# Why a Rabi oscillation dies and comes back

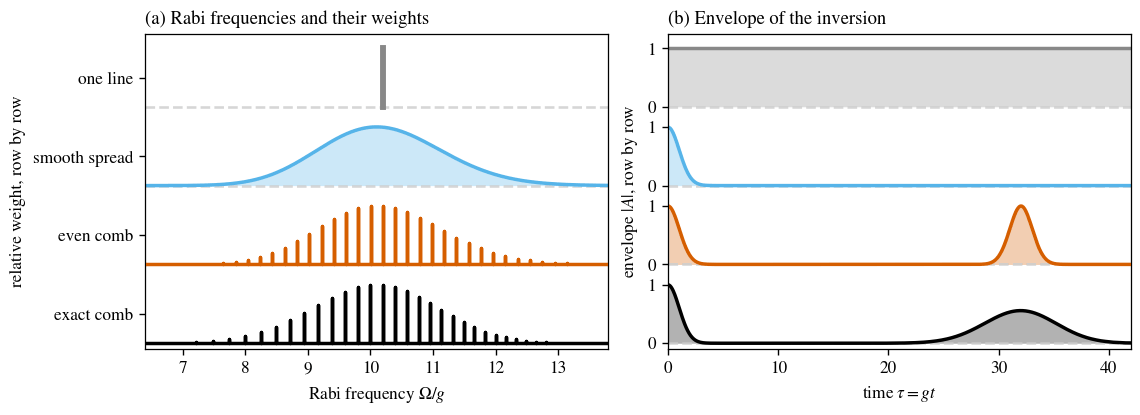

An excited two-level atom sits in a lossless cavity, in resonance with one light mode. With exactly $n$ photons present, atom and field exchange one quantum back and forth at the Rabi frequency $\Omega_n = 2g\sqrt{n+1}$, where $g$ is the coupling strength. Panel (a) shows which frequencies take part. Panel (b) shows the envelope $|A|$, the size of the resulting oscillation in the atom's inversion (excited minus ground-state probability). The fast oscillation itself is not drawn.

Each row changes one property of the frequencies.

## From one frequency to a comb

**Grey: one frequency.** With exactly 25 photons there is a single line at $\Omega/g = 2\sqrt{26} \approx 10.2$. A single oscillation has nothing to fall out of step with, so its envelope stays flat.

**Blue: add a spread.** A coherent field with a mean of 25 photons has no definite photon number, so many Rabi frequencies act together. Suppose for now that they form a continuum. One unit to either side of its peak, the blue curve in (a) has dropped to about 0.6 of its height, so the standard deviation is about $g$. At $\tau = gt = 3$, components one standard deviation above and below the centre differ in phase by $2\times3 = 6$ radians, almost a full turn. Their contributions now point in all directions and cancel. In (b), the blue envelope has practically vanished by then. In a continuum the phases only go on fanning out, and nothing brings them back.

**Orange: add gaps.** Photons come in whole numbers, so the frequencies are separate teeth. Make them equally spaced for the moment. Count the orange gaps between 9 and 10 to find the spacing $d$, in units of $g$. After a time $\tau = 2\pi/d$, each tooth has gained exactly one turn on its neighbour, and all are in step again. Work out this time and look for it in (b): the orange hill stands there, at full height.

The collapse looks the same as in the blue row, because it depends on the overall spread. The return depends on the spacing.

## What the square root does

**Black: the true spacing.** Only this row uses the actual frequencies of the coherent field. Because $\Omega_n$ grows as a square root, its teeth crowd together towards the right: compare the black gaps near 8 with those near 12. Differentiating $\Omega_n$ with respect to $n$ gives a local gap, in units of $g$, of about $2/w$, where $w=\Omega/g$. Each part of the comb therefore has its own return time,

$$\tau_{\text{return}} \approx \frac{2\pi}{2/w} = \pi w .$$

Teeth near $w=8$ come back into step at $\tau\approx25$, those near $w=12$ only at $\tau\approx38$. Mark these two times in (b) and you have framed most of the black hill. The revival is broad because different parts of the comb revive in turn.

The broadening can be calculated. A frequency spread of 1 becomes a spread of $\pi$ in return times. For nearly Gaussian shapes this combines in quadrature with the original width of 1:

$$\sqrt{1^2+\pi^2}\approx3.3 .$$

You can test this factor by measuring the orange and black hills, each at half its own height.

The width also fixes the height. By Parseval's theorem, the area under $|A|^2$ for a complete hill depends only on how much weight lies in each stretch of frequency, not on when the components meet. That depends on both the height of the teeth and how densely they stand. The orange and black combs nearly agree in both around the centre, where most of the weight lies, so their hills have nearly the same area. Width times height *squared* is therefore nearly conserved. A hill 3.3 times as wide must be lower by a factor of about $\sqrt{3.3}\approx1.8$, not 3.3, and the black peak bears this out: it still rises above half the height of the orange one.